\section{The one-gap Lam\'e potential: Bloch functions and density of states}

\subsection{Premises and conventions}

We study the Lam\'e equation
\begin{equation}\label{eq:lame}
\mathcal{H}y\equiv-y''+2m\,\mathrm{sn}^2(x|m)\,y=\lambda y
\end{equation}
on the whole real line, for $0<m<1$ and real $\lambda$. The second argument of a Jacobi function is the parameter, the square of the modulus. It is omitted when it equals $m$, and we write $m_1=1-m$. The complete elliptic integrals are
\begin{equation}
K=\int_0^{\pi/2}\frac{d\theta}{\sqrt{1-m\sin^2\theta}},\qquad
E=\int_0^{\pi/2}\sqrt{1-m\sin^2\theta}\,d\theta ,
\end{equation}
and $K'$ is the first of them with $m_1$ in place of $m$. On any other symbol a prime denotes the derivative with respect to the argument. Three groups of standard properties of elliptic and theta functions serve as premises.

First, the Jacobi functions obey
\begin{equation}\label{eq:jacobi}
\begin{gathered}
\mathrm{sn}^2u+\mathrm{cn}^2u=1,\qquad \mathrm{dn}^2u+m\,\mathrm{sn}^2u=1,\\
\mathrm{sn}'u=\mathrm{cn}\,u\,\mathrm{dn}\,u,\qquad
\mathrm{cn}'u=-\mathrm{sn}\,u\,\mathrm{dn}\,u,\qquad
\mathrm{dn}'u=-m\,\mathrm{sn}\,u\,\mathrm{cn}\,u .
\end{gathered}
\end{equation}
The function $\mathrm{sn}^2u$ is even and elliptic, with periods $2{K}$ and $2iK'$, so the potential in \eqref{eq:lame} has period $2{K}$. Two points are called congruent if they differ by a period. In each period cell $\mathrm{sn}^2u$ has one double pole, congruent to $iK'$, and therefore takes every value twice. The zeros of $\mathrm{sn}$, $\mathrm{cn}$ and $\mathrm{dn}$ are simple and congruent to $0$, $K$ and $K+iK'$, respectively. The amplitude $\mathrm{am}\,x$ satisfies $\mathrm{sn}\,x=\sin\mathrm{am}\,x$, $\mathrm{cn}\,x=\cos\mathrm{am}\,x$ and $\mathrm{am}'x=\mathrm{dn}\,x$. The substitution $\theta=\mathrm{am}\,x$ gives the averages over a real period,
\begin{equation}\label{eq:means}
\langle\mathrm{dn}\,x\rangle=\frac{\pi}{2{K}},\qquad
\langle\mathrm{dn}^2x\rangle=\frac{E}{K}.
\end{equation}
Since $\mathrm{dn}^2x$ varies between $m_1$ and $1$ on the real axis, $m_1<E/K<1$.

Second, with the nome $q=e^{-\pi K'/K}$, Jacobi's theta functions are the entire functions
\begin{equation}\label{eq:theta}
\begin{aligned}
H(u)&=2\sum_{n=0}^{\infty}(-1)^nq^{(n+1/2)^2}\sin\frac{(2n+1)\pi u}{2{K}},\\
\Theta(u)&=1+2\sum_{n=1}^{\infty}(-1)^nq^{n^2}\cos\frac{n\pi u}{K}.
\end{aligned}
\end{equation}
Their zeros are simple, and congruent to $0$ for $H$ and to $iK'$ for $\Theta$. Under $u\to u+2{K}$ the function $H$ changes sign and $\Theta$ is unchanged. Under $u\to u+2iK'$ both are multiplied by $-q^{-1}e^{-i\pi u/K}$. Their ratio is $H(u)/\Theta(u)=m^{1/4}\,\mathrm{sn}\,u$.

Third, Jacobi's zeta function $Z=\Theta'/\Theta$ has the derivative
\begin{equation}\label{eq:zeta}
Z'(u)=\mathrm{dn}^2u-\frac{E}{K}.
\end{equation}
By the properties of $\Theta$, the function $Z$ is odd, has period $2{K}$, and obeys $Z(u+2iK')=Z(u)-i\pi/K$. Comparing its values at $u$ and $-u$ for $u=0$, $K$ and $K+iK'$ gives
\begin{equation}\label{eq:corners}
Z(0)=Z(K)=0,\qquad Z(K+iK')=-\frac{i\pi}{2{K}}.
\end{equation}

\subsection{Solution of the differential equation}

Differentiating \eqref{eq:jacobi} once more and eliminating $\mathrm{cn}^2$ and $\mathrm{dn}^2$, we find
\begin{equation}\label{eq:edges}
\begin{aligned}
\mathrm{dn}''x&=(2m\,\mathrm{sn}^2x-m)\,\mathrm{dn}\,x,\\
\mathrm{cn}''x&=(2m\,\mathrm{sn}^2x-1)\,\mathrm{cn}\,x,\\
\mathrm{sn}''x&=(2m\,\mathrm{sn}^2x-1-m)\,\mathrm{sn}\,x .
\end{aligned}
\end{equation}
Thus $\mathrm{dn}$, $\mathrm{cn}$ and $\mathrm{sn}$ solve \eqref{eq:lame} with $\lambda=m$, $1$ and $1+m$. The first has period $2{K}$, and the other two change sign over that distance.

For general $\lambda$ we pass to the logarithmic derivative $w=y'/y$. Because $y''/y=w'+w^2$, equation \eqref{eq:lame} becomes the Riccati equation
\begin{equation}\label{eq:riccati}
w'+w^2=2m\,\mathrm{sn}^2x-\lambda .
\end{equation}
Let $a$ be a complex number not congruent to $0$, $K$, $iK'$ or $K+iK'$, and define
\begin{equation}\label{eq:w}
f(x)=\mathrm{sn}^2x-\mathrm{sn}^2a,\qquad
P=\mathrm{sn}\,a\,\mathrm{cn}\,a\,\mathrm{dn}\,a,\qquad
w_a=\frac{f'/2-P}{f}.
\end{equation}
The restriction on $a$ makes $P$ finite and nonzero. In $w_a'+w_a^2$ the terms linear in $P$ cancel, which leaves
\begin{equation}\label{eq:step}
w_a'+w_a^2=\frac{f''}{2f}+\frac{P^2-f'^2/4}{f^2}.
\end{equation}
Put $s=\mathrm{sn}^2x$ and $s_a=\mathrm{sn}^2a$, and introduce the cubic $p(s)=s(1-s)(1-ms)$. By \eqref{eq:jacobi}, $f'^2=4p(s)$ and $P^2=p(s_a)$. Differentiating the first relation gives $f''=2p'(s)$. The right side of \eqref{eq:step} is then the remainder of a Taylor expansion of $p$ about $s$, divided by the square of the increment:
\begin{equation}
\begin{aligned}
\frac{p(s_a)-p(s)-p'(s)(s_a-s)}{(s_a-s)^2}
&=\tfrac12p''(s)+\tfrac16p'''(s)\,(s_a-s)\\
&=2ms-(1+m-ms_a).
\end{aligned}
\end{equation}
The expansion terminates because $p$ is cubic, with $p''/2=3ms-1-m$ and $p'''/6=m$. Hence $w_a$ solves \eqref{eq:riccati} provided that
\begin{equation}\label{eq:lambda}
\lambda=1+m-m\,\mathrm{sn}^2a=1+m\,\mathrm{cn}^2a=m+\mathrm{dn}^2a .
\end{equation}

To integrate $w_a$ we locate its poles in the complex $x$ plane. The zeros of $f$ in a period cell are congruent to $\pm a$, and $f'(\pm a)=\pm2P$. At $x=a$ the numerator of $w_a$ vanishes, so the singularity is removable. At $x=-a$ the numerator equals $-2P$, so there is a simple pole of residue $1$. At $x=iK'$ the double pole of $f$ gives $f'/(2f)$ a simple pole of residue $-1$, while $P/f$ is regular.

The function $H'(x+a)/H(x+a)-Z(x)-Z(a)$ has the same poles and residues. It is also elliptic, because its first two terms have period $2{K}$ and their increments under $x\to x+2iK'$ cancel. Its difference from $w_a$ is an elliptic function without poles, which is constant by Liouville's theorem. At $x=0$ the function equals the logarithmic derivative of $H/\Theta$ at $a$, namely $\mathrm{cn}\,a\,\mathrm{dn}\,a/\mathrm{sn}\,a$. This is also the value $w_a(0)=P/\mathrm{sn}^2a$, so the constant is zero:
\begin{equation}
w_a(x)=\frac{H'(x+a)}{H(x+a)}-\frac{\Theta'(x)}{\Theta(x)}-Z(a).
\end{equation}
Integrating and exponentiating, and noting that \eqref{eq:lambda} is even in $a$, we obtain two solutions for the same $\lambda$:
\begin{equation}\label{eq:sol}
y_{\pm a}(x)=\frac{H(x\pm a)}{\Theta(x)}\,e^{\mp xZ(a)} .
\end{equation}
Both are finite at every real $x$, since $\Theta$ has no real zero.

Reversing the sign of $a$ reverses $P$ and preserves $f$. Therefore $w_a+w_{-a}=f'/f$, and the product of the two solutions is a constant multiple of $f$. The constant follows from their values at $x=0$, and the Wronskian follows from $w_{-a}-w_a=2P/f$:
\begin{equation}\label{eq:wronski}
y_ay_{-a}=Cf,\qquad y_ay_{-a}'-y_a'y_{-a}=2PC,\qquad
C=\sqrt m\,\frac{\Theta^2(a)}{\Theta^2(0)} .
\end{equation}
For the admitted $a$ neither $P$ nor $C$ vanishes, so \eqref{eq:sol} is a fundamental system. As $a$ tends to $0$, $K$ or $K+iK'$, we have $P\to0$ and $w_{\pm a}\to f'/(2f)$. Both solutions then become proportional to $\sqrt f$ with $\mathrm{sn}^2a=0$, $1$ or $1/m$. These limits are the solutions $\mathrm{sn}$, $\mathrm{cn}$ and $\mathrm{dn}$ of \eqref{eq:edges}.

\subsection{Bands and Bloch functions}

The behaviour of $H$ and $\Theta$ under a real period gives
\begin{equation}\label{eq:k}
y_{\mp a}(x+2{K})=-e^{\pm2KZ(a)}y_{\mp a}(x)=e^{\pm2iKk}\,y_{\mp a}(x),\qquad
k=\frac{\pi}{2{K}}-iZ(a).
\end{equation}
The multiplier determines the wave number modulo $\pi/K$, and the last formula fixes our choice of branch. By Floquet theory for a real, continuous, periodic potential, the spectrum of $\mathcal H$ in the space of square-integrable functions consists of those real $\lambda$ for which a nonzero solution is bounded on the whole line. If $Z(a)$ is purely imaginary, $k$ is real and both solutions are bounded. If $\mathrm{Re}\,Z(a)\ne0$, one solution grows exponentially to the right and the other to the left, and every nonzero combination is unbounded. We must therefore find $\mathrm{Re}\,Z(a)$ along a path on which $\lambda$ takes every real value.

Write $a=\xi+i\eta$ and take the boundary of the rectangle $0\le\xi\le K$, $0\le\eta\le K'$. The shift formulas $\mathrm{dn}(u+K)=\sqrt{m_1}/\mathrm{dn}\,u$ and $\mathrm{dn}(u+iK')=-i\,\mathrm{cn}\,u/\mathrm{sn}\,u$, with Jacobi's imaginary transformation $\mathrm{dn}(i\eta)=\mathrm{dn}(\eta|m_1)/\mathrm{cn}(\eta|m_1)$, turn \eqref{eq:lambda} into
\begin{equation}\label{eq:sides}
\lambda-m=\begin{cases}
-\mathrm{cn}^2\xi/\mathrm{sn}^2\xi, & a=\xi+iK'\ \text{(top)},\\
m_1\,\mathrm{cn}^2(\eta|m_1)/\mathrm{dn}^2(\eta|m_1), & a=K+i\eta\ \text{(right)},\\
\mathrm{dn}^2\xi, & a=\xi\ \text{(bottom)},\\
\mathrm{dn}^2(\eta|m_1)/\mathrm{cn}^2(\eta|m_1), & a=i\eta\ \text{(left)}.
\end{cases}
\end{equation}
All four expressions are real. Each is monotonic, because $d\lambda/da=-2mP$ does not vanish between the corners. As $a$ follows the path $iK'\to K+iK'\to K\to0\to iK'$, the eigenvalue thus increases from $-\infty$ through $m$, $1$ and $1+m$ to $+\infty$, and takes each real value once. Along this path \eqref{eq:zeta} reads
\begin{equation}\label{eq:star}
\frac{dZ}{da}=\lambda-\lambda_*,\qquad \lambda_*=m+\frac EK .
\end{equation}
The inequality $m_1<E/K<1$ places $\lambda_*$ strictly between $1$ and $1+m$.

On the right and left sides $da=i\,d\eta$, so the increments of $Z$ are imaginary. Since $Z$ vanishes at $K$ and at $0$, it is purely imaginary along both sides, and the corresponding $\lambda$ belong to the spectrum.

On the bottom side $Z$ is real and vanishes at both ends. It is strictly concave there, because $Z''=-2mP<0$, and is therefore positive in between. The interval $1<\lambda<1+m$ is a gap. In it the solutions grow or decay at the rate $Z(a)$, which by \eqref{eq:star} is greatest at $\lambda=\lambda_*$.

On the top side $\lambda<m<\lambda_*$, so $\mathrm{Re}\,Z$ decreases with $\xi$. It reaches zero at $\xi=K$ by \eqref{eq:corners}, and is therefore positive for $\xi<K$. No spectrum lies below $m$. Including the three bounded solutions \eqref{eq:edges}, we conclude that
\begin{equation}\label{eq:spectrum}
\operatorname{spec}\mathcal H=[m,\,1]\cup[1+m,\,\infty).
\end{equation}
There is a single finite gap, of width $m$, and the band edges $m$, $1$ and $1+m$ carry the functions $\mathrm{dn}$, $\mathrm{cn}$ and $\mathrm{sn}$.

By \eqref{eq:corners} and \eqref{eq:k}, $k=0$ at $\lambda=m$ and $k=\pi/(2{K})$ at both edges of the gap. On the vertical sides $dk=(\lambda-\lambda_*)\,d\eta$. In the lower band $\lambda<\lambda_*$ and $\lambda$ decreases with $\eta$; in the upper band $\lambda>\lambda_*$ and $\lambda$ increases with $\eta$. Thus $dk/d\lambda>0$ in both bands, and $k$ is the wave number of the extended-zone scheme. Where $k$ passes a higher multiple of $\pi/(2{K})$, the two multipliers coincide, but the Wronskian \eqref{eq:wronski} is nonzero. Two independent bounded solutions coexist at these points, and no gap opens.

Substituting $Z(a)=ik-i\pi/(2{K})$ into $y_{-a}$ puts the solution in Bloch form:
\begin{equation}\label{eq:bloch}
\psi_k(x)\propto e^{ikx}\left[e^{-i\pi x/(2{K})}\,\frac{H(x-a)}{\Theta(x)}\right].
\end{equation}
The bracket has period $2{K}$, because the exponential and $H$ both change sign. Here $a=K+i\eta$ in the lower band and $a=i\eta$ in the upper band. Equations \eqref{eq:lambda} and \eqref{eq:k} give the dispersion relation in parametric form, and $\psi_{-k}$ is the complex conjugate of $\psi_k$.

\subsection{Density of states}

Impose periodic boundary conditions on $N$ periods, a length $2NK$. The allowed wave numbers are then spaced by $\pi/(NK)$. Each eigenvalue inside a band belongs to the two wave numbers $\pm k$, so an interval $dk$ of positive wave numbers contains $2NK\,dk/\pi$ states. In the limit $N\to\infty$ the number of states per unit length and per unit $\lambda$ is $\rho=\pi^{-1}dk/d\lambda$.

The parameter $a$ can be eliminated from this derivative. By \eqref{eq:lambda}, $m\,\mathrm{sn}^2a=1+m-\lambda$, $m\,\mathrm{cn}^2a=\lambda-1$ and $\mathrm{dn}^2a=\lambda-m$. Multiplying the three relations gives
\begin{equation}\label{eq:R}
\left(\frac{d\lambda}{da}\right)^2=4m^2P^2=-4R(\lambda),\qquad
R(\lambda)=(\lambda-m)(\lambda-1)(\lambda-1-m).
\end{equation}
The cubic $R$ is positive inside both bands. From \eqref{eq:k} and \eqref{eq:star}, $dk/da=-i(\lambda-\lambda_*)$, so $(dk/d\lambda)^2=(\lambda-\lambda_*)^2/(4R)$. We have shown that $dk/d\lambda$ is positive, and hence
\begin{equation}\label{eq:dos}
\rho(\lambda)=\frac1\pi\frac{dk}{d\lambda}
=\frac{|\lambda-m-E/K|}{2\pi\sqrt{(\lambda-m)(\lambda-1)(\lambda-1-m)}}
\end{equation}
inside the bands, with $\rho=0$ outside the spectrum. The zero of the numerator lies in the gap, so $\rho$ is positive throughout the bands and diverges as an inverse square root at each of the three edges. For $\lambda\to\infty$ it approaches the free-particle form $1/(2\pi\sqrt\lambda)$.

Across the lower band $k$ rises from $0$ to $\pi/(2{K})$. Therefore
\begin{equation}\label{eq:count}
\int_m^1\rho(\lambda)\,d\lambda=\frac1{2{K}},
\end{equation}
which is one state per period of the potential.

Near an edge $\lambda_j$ with wave number $k_j$, we have $R\simeq R'(\lambda_j)(\lambda-\lambda_j)$. Integration of \eqref{eq:dos} then gives, to leading order, $\lambda-\lambda_j\simeq R'(\lambda_j)(k-k_j)^2/(\lambda_j-\lambda_*)^2$. The values of $R'$ at $m$, $1$ and $1+m$ are $m_1$, $-mm_1$ and $m$, so that
\begin{equation}\label{eq:curv}
\begin{aligned}
\lambda-m&\simeq\frac{m_1K^2}{E^2}\,k^2,\\
\lambda-1&\simeq-\frac{mm_1K^2}{(E-m_1K)^2}\Bigl(k-\frac{\pi}{2{K}}\Bigr)^2,\\
\lambda-1-m&\simeq\frac{mK^2}{(K-E)^2}\Bigl(k-\frac{\pi}{2{K}}\Bigr)^2 .
\end{aligned}
\end{equation}

The spatial distribution of the states follows from \eqref{eq:w}. Inside a band $P$ is purely imaginary by \eqref{eq:R}, while $mf=\lambda-m-\mathrm{dn}^2x$ is real and has no zero on the real axis. Thus $(\ln|\psi_k|^2)'=2\,\mathrm{Re}\,w_{-a}=f'/f$, and $|\psi_k|^2$ is proportional to $f$. With the normalization $\langle|\psi_k|^2\rangle=1$, the averages \eqref{eq:means} give the probability density and the local density of states:
\begin{equation}\label{eq:local}
|\psi_k(x)|^2=\frac{\lambda-m-\mathrm{dn}^2x}{\lambda-\lambda_*},\qquad
\rho(\lambda)\,|\psi_k(x)|^2=\frac{|\lambda-m-\mathrm{dn}^2x|}{2\pi\sqrt{R(\lambda)}} .
\end{equation}
States of the lower band have their greatest weight at the minima of the potential, where $\mathrm{dn}^2x=1$. States of the upper band have their greatest weight at the maxima, where $\mathrm{dn}^2x=m_1$.

\subsection{Magnons of a chiral soliton lattice}

Consider a model monoaxial chiral magnet, treated as an infinite classical continuum at zero temperature. Its magnetization $M\mathbf n$ has fixed magnitude $M$ and is uniform in each plane normal to the chiral axis $z$. We write $\mathbf n=(\sqrt{1-\zeta^2}\cos\phi,\sqrt{1-\zeta^2}\sin\phi,\zeta)$ and take the energy density to be
\begin{equation}\label{eq:energy}
\begin{aligned}
\varepsilon={}&A\left[\frac{(\partial_z\zeta)^2}{1-\zeta^2}+(1-\zeta^2)(\partial_z\phi)^2\right]
-D(1-\zeta^2)\,\partial_z\phi\\
&+K_{\mathrm a}\zeta^2-MB\sqrt{1-\zeta^2}\cos\phi .
\end{aligned}
\end{equation}
Here $A$ is the exchange stiffness, $D$ the Dzyaloshinskii--Moriya constant, $K_{\mathrm a}$ the easy-plane anisotropy including the magnetostatic term, and $B$ a field normal to the axis, along $\phi=0$. All four are positive. The motion obeys the undamped Landau--Lifshitz equations with gyromagnetic ratio $\gamma>0$,
\begin{equation}\label{eq:LL}
\partial_t\phi=-\frac\gamma M\frac{\delta\mathcal E}{\delta\zeta},\qquad
\partial_t\zeta=\frac\gamma M\frac{\delta\mathcal E}{\delta\phi},\qquad
\mathcal E=\int\varepsilon\,dz .
\end{equation}

Since $\varepsilon$ is even in $\zeta$, a configuration with $\zeta=0$ is static if $A\,\partial_z^2\phi=(MB/2)\sin\phi$. This equation has the solution
\begin{equation}\label{eq:lattice}
\phi_0=\pi+2\,\mathrm{am}\,x,\qquad x=\frac z\ell,\qquad
\ell=\ell_0\sqrt m,\qquad \ell_0=\sqrt{\frac{2{A}}{MB}},
\end{equation}
because $\partial_z\phi_0=2\,\mathrm{dn}\,x/\ell$, $\partial_z^2\phi_0=-2m\,\mathrm{sn}\,x\,\mathrm{cn}\,x/\ell^2$ and $\sin\phi_0=-2\,\mathrm{sn}\,x\,\mathrm{cn}\,x$. The angle advances by $2\pi$ in each period $L=2\ell K$. Each turn is one soliton, centred where $\mathrm{dn}\,x=1$ and the magnetization opposes the field.

We fix $m$ by minimizing the mean energy density at given $B$. With $\cos\phi_0=2\,\mathrm{sn}^2x-1$ and \eqref{eq:means},
\begin{equation}
\langle\varepsilon\rangle=\frac{A}{\ell_0^2}\left(2-\frac4m\right)
+\frac1{K\ell}\left(\frac{8AE}{\ell}-\pi D\right).
\end{equation}
The standard derivative $dE/dm=(E-K)/(2m)$ gives $d(E/\sqrt m)/dm=-K/(2m^{3/2})$. The contribution from differentiating the last bracket therefore cancels the derivative of the first term, leaving
\begin{equation}
\frac{d\langle\varepsilon\rangle}{dm}=\left(\frac{8AE}{\ell}-\pi D\right)\frac{d}{dm}\frac1{K\ell}.
\end{equation}
The last factor is negative, since $K$ and $\ell$ increase with $m$. The bracket decreases from $+\infty$ to $(8/\ell_0)A-\pi D$ as $m$ goes from $0$ to $1$. If this end value is negative, the bracket has a single zero, which is the minimum:
\begin{equation}\label{eq:min}
\ell=\frac{8AE}{\pi D},\qquad \frac{m}{E^2}=\frac{B}{B_c},\qquad
B_c=\frac{\pi^2D^2}{32AM}.
\end{equation}
The condition on the end value is $B<B_c$, which we take to hold.

Now set $\phi=\phi_0+\chi$ and expand \eqref{eq:energy} in $\chi$ and $\zeta$. The linear terms integrate to zero because $\phi_0$ is stationary. Using $MB=2Am/\ell^2$ and integrating by parts, we find the quadratic terms
\begin{equation}\label{eq:second}
\begin{gathered}
\mathcal E_2=\frac A\ell\int\bigl[\chi\,\mathcal L\chi+\zeta(\mathcal L+U)\zeta\bigr]dx,\qquad
\mathcal L=\mathcal H-m,\\
U=\kappa+4\,\mathrm{dn}\,x\,(b-\mathrm{dn}\,x),\qquad
\kappa=\frac{K_{\mathrm a}\ell^2}{A},\qquad b=\frac{D\ell}{2{A}}=\frac{4E}{\pi}.
\end{gathered}
\end{equation}
The Lam\'e operator enters through the Zeeman term, which contributes $m\cos\phi_0=2m\,\mathrm{sn}^2x-m$. With $\omega_0=2\gamma A/(M\ell^2)$, the linearized equations \eqref{eq:LL} are $\partial_t\chi=-\omega_0(\mathcal L+U)\zeta$ and $\partial_t\zeta=\omega_0\mathcal L\chi$. A magnon of angular frequency $\omega$ therefore satisfies
\begin{equation}\label{eq:magnon}
(\mathcal L+U)\mathcal L\chi=(\omega/\omega_0)^2\chi .
\end{equation}

The frequencies can be bounded in terms of the eigenvalues $\Lambda=\lambda-m$ of $\mathcal L$, which are nonnegative by \eqref{eq:spectrum}. Since $E>1$, we have $b>1\ge\mathrm{dn}\,x$, and maximizing the quadratic in $\mathrm{dn}\,x$ gives $\kappa<U\le\kappa+b^2$. At a fixed Bloch multiplier the operator in \eqref{eq:magnon} has the same eigenvalues as the self-adjoint operator $\mathcal L^{1/2}(\mathcal L+U)\mathcal L^{1/2}$. As a quadratic form this lies between $\mathcal L(\mathcal L+\kappa)$ and $\mathcal L(\mathcal L+\kappa+b^2)$. The min--max principle, applied to the eigenvalues in ascending order, yields
\begin{equation}\label{eq:bounds}
\Lambda(\Lambda+\kappa)\le(\omega/\omega_0)^2\le\Lambda(\Lambda+\kappa+b^2).
\end{equation}
In the easy-plane limit, $\kappa\to\infty$ at fixed $\Lambda$, both bounds divided by $\kappa$ tend to $\Lambda$. The frequency $\nu=\omega/(2\pi)$ then becomes
\begin{equation}\label{eq:nu}
\nu=\nu_s\sqrt{\lambda-m},\qquad \nu_s=\frac{c_0}{2\pi\ell},\qquad
c_0=\frac{2\gamma\sqrt{AK_{\mathrm a}}}{M},
\end{equation}
and the mode functions are the Bloch functions \eqref{eq:bloch}, with physical wave number $Q=k/\ell$. At finite $\kappa$, \eqref{eq:bounds} shows that a nonzero frequency exceeds the value \eqref{eq:nu} by a fraction no greater than
\begin{equation}\label{eq:delta}
\delta=\sqrt{1+(\Lambda+b^2)/\kappa}-1 .
\end{equation}

In the easy-plane limit the magnon bands are $0\le\nu\le\nu_s\sqrt{m_1}$ and $\nu\ge\nu_s$. The mode of zero frequency is $\chi\propto\mathrm{dn}\,x\propto\partial_z\phi_0$, a rigid translation of the lattice. By \eqref{eq:count} and \eqref{eq:local}, the lower band holds one mode per soliton and has its greatest weight at the soliton centres. The first line of \eqref{eq:curv} gives $\omega\simeq cQ$ at small $Q$, with the speed $c=c_0\sqrt{m_1}\,K/E$.

Each Bloch function supplies one mode, so the number of modes per unit length and per unit frequency is $g=(\rho/\ell)\,d\lambda/d\nu$. Put $\Omega=\nu/\nu_s$, so that $\lambda=m+\Omega^2$ and $R=\Omega^2(\Omega^2-m_1)(\Omega^2-1)$. Inside the bands \eqref{eq:dos} becomes
\begin{equation}\label{eq:g}
g(\nu)=\frac{2}{c_0}\,\frac{|\Omega^2-E/K|}{\sqrt{(\Omega^2-m_1)(\Omega^2-1)}} .
\end{equation}
The factor $d\lambda/d\nu$ removes the divergence at the bottom of the spectrum, where $g(0)=2/c$. The divergences at the two edges of the gap remain.

\subsection{Numerical illustration}

We take the assumed model parameters $A=1$~pJ/m, $D=0.25$~mJ/m$^2$, $M=100$~kA/m and $K_{\mathrm a}=500$~kJ/m$^3$, and $\gamma=g_s\mu_B/\hbar$ with an assumed $g_s=2$. All the following values are those of this model. The critical field is $B_c=0.193$~T. In a field $B=0.1$~T, equation \eqref{eq:min} gives $m=0.756$, with $K=2.167$ and $E=1.207$. The length scale is $\ell=12.3$~nm and the lattice period is $L=53.3$~nm. The remaining scales are $\kappa=75.6$, $b=1.54$, $c_0=2.49$~km/s and $\nu_s=32.2$~GHz.

The table lists the three band edges and one point inside each band. The eigenvalue and wave number come from \eqref{eq:lambda} and \eqref{eq:k}, evaluated with the series \eqref{eq:theta}. The last three columns come from \eqref{eq:nu}, \eqref{eq:g} and \eqref{eq:delta}.

\begin{center}
\begin{tabular}{lccccc}
\hline
$a$ & $\lambda$ & $Q$ ($\mu$m$^{-1}$) & $\nu$ (GHz) & $g$ ($\mu$m$^{-1}$GHz$^{-1}$) & $\delta$ (\%)\\
\hline
$K+iK'$ & 0.756 & 0 & 0 & 0.907 & --\\
$K+iK'/2$ & 0.887 & 34.8 & 11.6 & 1.09 & 1.6\\
$K$ & 1 & 58.9 & 15.9 & $\infty$ & 1.7\\
$0$ & 1.76 & 58.9 & 32.2 & $\infty$ & 2.2\\
$iK'/2$ & 2.63 & 105 & 44.0 & 0.888 & 2.8\\
\hline
\end{tabular}
\end{center}

In the easy-plane limit the lower band starts with the speed $c=2.21$~km/s and holds $1/L=18.8$ modes per micrometre. The gap extends from 15.9 to 32.2~GHz, at the wave number $Q=\pi/L$. At the model's finite $\kappa$, the bounds \eqref{eq:bounds} keep the lower band below 16.2~GHz and all higher modes above 32.4~GHz, so the interval between these two frequencies is also free of modes of the full linearized equation \eqref{eq:magnon}.

The field $B$ sets the width of the gap through \eqref{eq:min}, as the figure shows for fields below $B_c=0.193$~T, with $A$, $D$, $M$, $K_{\mathrm a}$ and $\gamma$ held at the values above. The gap is narrow in a weak field and widens as $B$ grows, because its upper edge $\nu_s$ rises while its lower edge $\nu_s\sqrt{m_1}$ falls. The bounds \eqref{eq:bounds} at finite $\kappa$ lie just above the two easy-plane edges, and the interval between these bounds is free of modes over the whole range shown.

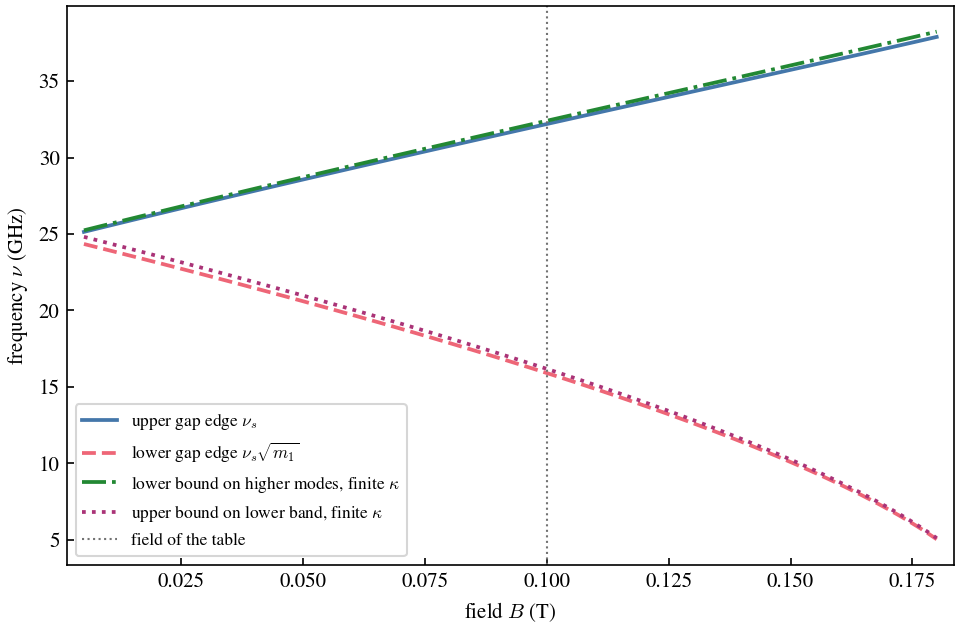

